# Matching wafers from a repository: expected yield gain

In wafer-to-wafer bonding, every die site of one wafer is joined to the site facing it, and a stacked pair works when both of its dies are good. If both wafers were tested before bonding, the partner can be chosen by its defect map. This page derives how many good pairs such a choice yields on average.

**Conventions and premises**

- A wafer has $n$ die sites, of which exactly $m=yn$ are good, with $0<y<1$ fixed and $m$ a whole number.
- Sites are numbered by their position in the bonded stack, so the map of a wafer that is flipped for bonding has already been mirrored.
- One wafer is given. The repository holds $k$ candidates. The good sites of each candidate are a uniformly random set of $m$ sites, independent of the other candidates and of the given wafer.
- Bonding itself destroys no dies.
- $X$ is the number of good pairs with one candidate, and $\ln$ is the natural logarithm.

**Result to be built.** The best of $k$ candidates yields, per site, an expected number of good pairs

$$Y_k\approx y^2+y(1-y)\sqrt{\frac{2\ln k}{n}}$$

to leading order, when $n$ is made large first and $k$ is large after that. Problem 4 also supplies the factor that replaces $\sqrt{2\ln k}$ at moderate $k$.

---

## Problem 1: One random partner

Find the mean and the variance of $X$ for a single candidate.

### Solution

Let $A_i=1$ if the candidate is good at site $i$, and $A_i=0$ otherwise. Then $X$ is the sum of $A_i$ over the $m$ good sites of the given wafer. Each site of the candidate is good with probability $m/n=y$, so

$$\langle X\rangle = my = ny^2 .$$

The candidate has a fixed number of good sites, so its sites are not independent. For two different sites,

$$\langle A_iA_j\rangle=\frac{m(m-1)}{n(n-1)},$$

and the covariance is

$$\langle A_iA_j\rangle-y^2
= y\left(\frac{m-1}{n-1}-\frac mn\right)
=-\frac{y(1-y)}{n-1}.$$

The variance of the sum has $m$ single-site terms, each $y(1-y)$, and $m(m-1)$ ordered pairs:

$$\operatorname{Var}X = m\,y(1-y)\left(1-\frac{m-1}{n-1}\right)
= m\,y(1-y)\,\frac{n-m}{n-1}.$$

With $m=yn$ and $n-m=(1-y)n$ this becomes

$$\operatorname{Var}X=\frac{n^2y^2(1-y)^2}{n-1}.$$

Per site, the mean is $y^2$ and the standard deviation is $y(1-y)/\sqrt{n-1}$. The second quantity is what a choice among candidates can exploit.

The derivation used only the number of good sites on the given wafer, not their positions. The given wafer may therefore have clustered defects. The candidates may not, because their maps were taken as uniformly random.

---

## Problem 2: The shape of the distribution for many sites

Show that, for $n\to\infty$ at fixed $y$, the scaled overlap

$$T=\frac{X-ny^2}{y(1-y)\sqrt n}$$

becomes a standard normal variable.

### Solution

To obtain $X=j$, the candidate must place $j$ of its good sites on the $m$ good sites of the given wafer and the other $m-j$ on its $n-m$ bad sites. Hence

$$p(j)=\frac{\binom mj\binom{n-m}{m-j}}{\binom nm}.$$

The ratio of neighbouring probabilities is

$$\frac{p(j+1)}{p(j)}=\frac{(m-j)^2}{(j+1)(n-2m+j+1)}.$$

Write $j=n(y^2+\delta)$. The factors are then

- $m-j=n\,[y(1-y)-\delta]$,
- $j=n\,[y^2+\delta]$,
- $n-2m+j=n\,[(1-y)^2+\delta]$.

At $\delta=0$ the ratio is 1, apart from corrections of order $1/n$ caused by the two added ones. To first order in $\delta$,

$$\ln\frac{p(j+1)}{p(j)}\approx-\delta\left[\frac{2}{y(1-y)}+\frac1{y^2}+\frac1{(1-y)^2}\right]
=-\frac{\delta}{y^2(1-y)^2}.$$

The last step holds because the numerator over the common denominator is $2y(1-y)+(1-y)^2+y^2=1$.

Now let $|j-ny^2|\le A\sqrt n$ with a fixed $A$. Then $\delta$ is at most of order $1/\sqrt n$, and the terms left out of each logarithm are of order $1/n$. Summing from the centre to $j$ takes at most of order $\sqrt n$ steps, so the total error is of order $1/\sqrt n$ and vanishes in the limit. The sum of the linear terms gives

$$p(j)\approx p(j_0)\exp\left[-\frac{(j-ny^2)^2}{2n\,y^2(1-y)^2}\right]=p(j_0)\,e^{-T^2/2},$$

where $j_0$ is the whole number nearest to $ny^2$.

By Chebyshev's inequality and the variance of Problem 1, the probability outside this window is at most $y^2(1-y)^2n/[(n-1)A^2]$. It can be made as small as desired by choosing $A$ large. Normalisation then fixes $p(j_0)$, and $T$ tends to a standard normal variable.

---

## Problem 3: The best of $k$ candidates

Write the expected overlap with the best candidate (a) for finite $n$ and (b) in the limit $n\to\infty$ at fixed $k$.

### Solution

**(a)** Let $F(j)$ be the probability that $X\le j$. The best overlap $X_{\max}$ is at most $j$ when all $k$ independent overlaps are at most $j$, which has probability $F(j)^k$. The mean of a non-negative whole number is the sum of the probabilities that it reaches $1,2,3,\dots$, so

$$\langle X_{\max}\rangle=\sum_{j=1}^{m}\left[1-F(j-1)^k\right].$$

This holds for every $n$ and $k$ under the stated premises.

**(b)** Let $T_{\max}$ be the largest of the $k$ scaled overlaps. By Problem 2 its distribution tends to that of $M$, the largest of $k$ independent standard normal variables. The means converge too, since

$$T_{\max}^2\le T_1^2+\dots+T_k^2,$$

and the right side has mean $kn/(n-1)$, which stays bounded as $n$ grows. A bounded second moment makes $T_{\max}$ uniformly integrable, and this carries convergence in distribution over to the mean. Therefore

$$\frac{\langle X_{\max}\rangle}{n}\approx y^2+\frac{y(1-y)}{\sqrt n}\,e_k,\qquad e_k=\langle M\rangle,$$

with an error that vanishes faster than $1/\sqrt n$.

With $\Phi$ the standard normal distribution function, $M$ exceeds $t$ with probability $1-\Phi(t)^k$ and lies below $-t$ with probability $\Phi(-t)^k$. Integrating both tails gives

$$e_k=\int_0^\infty\left[1-\Phi(t)^k-\Phi(-t)^k\right]dt .$$

---

## Problem 4: How the selection factor grows

Show that $e_k<\sqrt{2\ln k}$ for $k\ge2$, and that $e_k/\sqrt{2\ln k}\to1$ as $k\to\infty$.

### Solution

**Upper bound.** For any $s>0$, Jensen's inequality gives $e^{s e_k}<\langle e^{sM}\rangle$; it is strict because $M$ is not constant. The largest of $k$ positive terms is smaller than their sum, and a standard normal variable $Z$ has $\langle e^{sZ}\rangle=e^{s^2/2}$. Hence

$$e^{s e_k}<k\,e^{s^2/2}\quad\Rightarrow\quad e_k<\frac{\ln k}{s}+\frac s2 .$$

The right side is smallest at $s=\sqrt{2\ln k}$, where it equals $\sqrt{2\ln k}$.

**A bound on the normal tail.** Let $\varphi(t)=e^{-t^2/2}/\sqrt{2\pi}$ and $Q(t)=1-\Phi(t)$. Differentiation gives

$$\frac{d}{dt}\,\frac{t\,\varphi(t)}{1+t^2}=-\varphi(t)\left[1-\frac{2}{(1+t^2)^2}\right].$$

Integrating from $t$ to infinity and dropping the subtracted positive term yields

$$Q(t)>\frac{t\,\varphi(t)}{1+t^2}\qquad(t>0).$$

**Lower bound.** Choose $0<\varepsilon<1$ and set $t=(1-\varepsilon)\sqrt{2\ln k}$. Then

$$k\,Q(t)>\frac{t}{\sqrt{2\pi}\,(1+t^2)}\;k^{\,1-(1-\varepsilon)^2}.$$

The exponent of $k$ is positive, and the prefactor falls no faster than a power of $\ln k$. So $kQ(t)\to\infty$, and

$$P(M\le t)=[1-Q(t)]^k\le e^{-kQ(t)}\to0 .$$

Negative values of $M$ could still lower its mean. Since $M\ge Z_1$, the negative part of $M$ is no larger than that of $Z_1$, whose mean is $1/\sqrt{2\pi}$. Thus

$$e_k\ge t\,P(M>t)-\frac1{\sqrt{2\pi}} .$$

Divide by $\sqrt{2\ln k}$ and let $k\to\infty$: the lower limit of the ratio is at least $1-\varepsilon$. As $\varepsilon$ can be arbitrarily small, the upper bound completes the proof.

Evaluating the integral of Problem 3 shows the approach to the limit:

| Candidates $k$ | $e_k$ | $\sqrt{2\ln k}$ | Ratio |
|---|---|---|---|
| 10 | 1.54 | 2.15 | 0.717 |
| 50 | 2.25 | 2.80 | 0.804 |
| 200 | 2.75 | 3.26 | 0.844 |
| 1000 | 3.24 | 3.72 | 0.872 |

For a repository of moderate size, use $e_k$ itself; the square root overstates it.

The replacement of $e_k$ by its upper bound $\sqrt{2\ln k}$ is tested here by plotting both against the number of candidates, with $e_k$ taken from the integral of Problem 3. The curve of $e_k$ stays below the bound throughout, and at $k=$ 1000 the two still differ by 0.48.

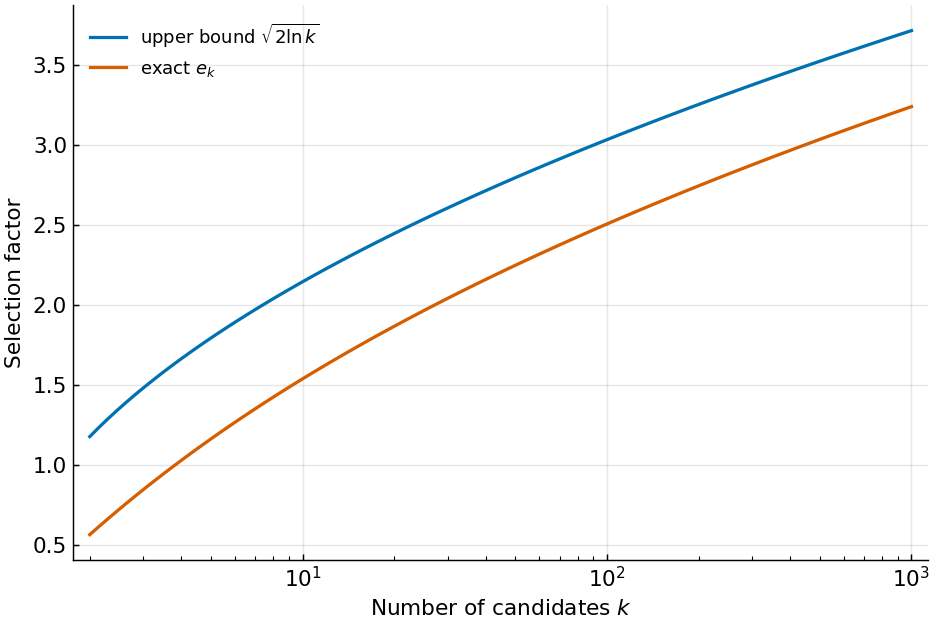

---

## Problem 5: The matching formula and its reach

Combine the previous results. Then find (a) the repository size that doubles the leading gain and (b) a value of $k$ above which the leading formula cannot hold.

### Solution

Problem 3 gives the form for many sites,

$$Y_k\approx y^2+\frac{y(1-y)}{\sqrt n}\,e_k .$$

Problem 4 allows $e_k$ to be replaced by $\sqrt{2\ln k}$ when $k$ is large:

$$Y_k\approx y^2+y(1-y)\sqrt{\frac{2\ln k}{n}} .$$

The first term is the yield of random pairing. The second is the gain from matching. In precise terms, the gain divided by $y(1-y)\sqrt{2\ln k/n}$ tends to 1 when first $n\to\infty$ at fixed $k$ and then $k\to\infty$.

**(a)** The leading gain is proportional to $\sqrt{\ln k}$. Doubling it requires a fourfold logarithm, so the repository must grow from $k$ to $k^4$ wafers.

**(b)** The given wafer has $yn$ good sites, so no partner can produce more than $y$ good pairs per site. Since

$$y-y^2=y(1-y),$$

the leading formula stays at or below this ceiling when $\sqrt{2\ln k/n}\le1$, that is, when

$$k\le e^{n/2}.$$

Above this size the formula predicts more good pairs than there are good dies on the given wafer. The condition is necessary, but it does not by itself make the formula accurate.

---

## Problem 6: Large processor dies

A wafer carries 60 large processor dies, and a fraction $y=$ 0.5 of them is good on every wafer. One wafer is to be matched with the best of $k=$ 50 candidates. Find the expected number of good pairs and the gain over random pairing.

### Solution

Each wafer has $m=$ 30 good dies. A random partner gives $ny^2=$ 15 good pairs on average, with a standard deviation of 1.95 pairs by Problem 1.

**Leading formula.** The gain per site is

$$y(1-y)\sqrt{\frac{2\ln k}{n}},$$

which equals 0.0903. The predicted yield is 0.340 good pairs per site.

**With the selection factor for this $k$.** The table in Problem 4 gives $e_k=$ 2.25. The gain $y(1-y)e_k/\sqrt n$ is then 0.0726 per site.

**Finite sum.** The number of sites is small enough to evaluate the sum of Problem 3(a) directly, with $p(j)$ from Problem 2. This step uses neither the normal limit nor large $k$.

| Method | Good pairs per site | Good pairs per bonded wafer pair | Gain in pairs |
|---|---|---|---|
| Random partner | 0.250 | 15 | 0 |
| Leading formula, $\sqrt{2\ln k}$ | 0.340 | 20.4 | 5.42 |
| Normal limit with $e_k$ | 0.323 | 19.4 | 4.36 |
| Finite sum | 0.322 | 19.3 | 4.33 |

The value to plan with is the finite sum: 19.3 good pairs, or 0.322 per site. Matching raises the expected number of good pairs by 28.8 % relative to random pairing.

The leading formula overstates the gain by 25.2 %. Most of this excess comes from replacing $e_k$ by $\sqrt{2\ln k}$: with $e_k$ kept, the prediction differs from the finite sum by 0.028 pairs.

**Limits of the repository.** The ceiling is $y=$ 0.5 good pairs per site, reached when every good die of the given wafer meets a good die. The necessary condition of Problem 5 is met, since $e^{n/2}=$ 1.07 × 10¹³ exceeds $k$. Doubling the leading gain would take $k^4=$ 6.25 × 10⁶ candidates.

These figures apply to one given wafer and 50 candidates with fresh random maps. Once a partner has been removed because it matched well, the maps left behind have been selected against that wafer. The independence premise then has to be re-examined before the formula is applied to a whole lot.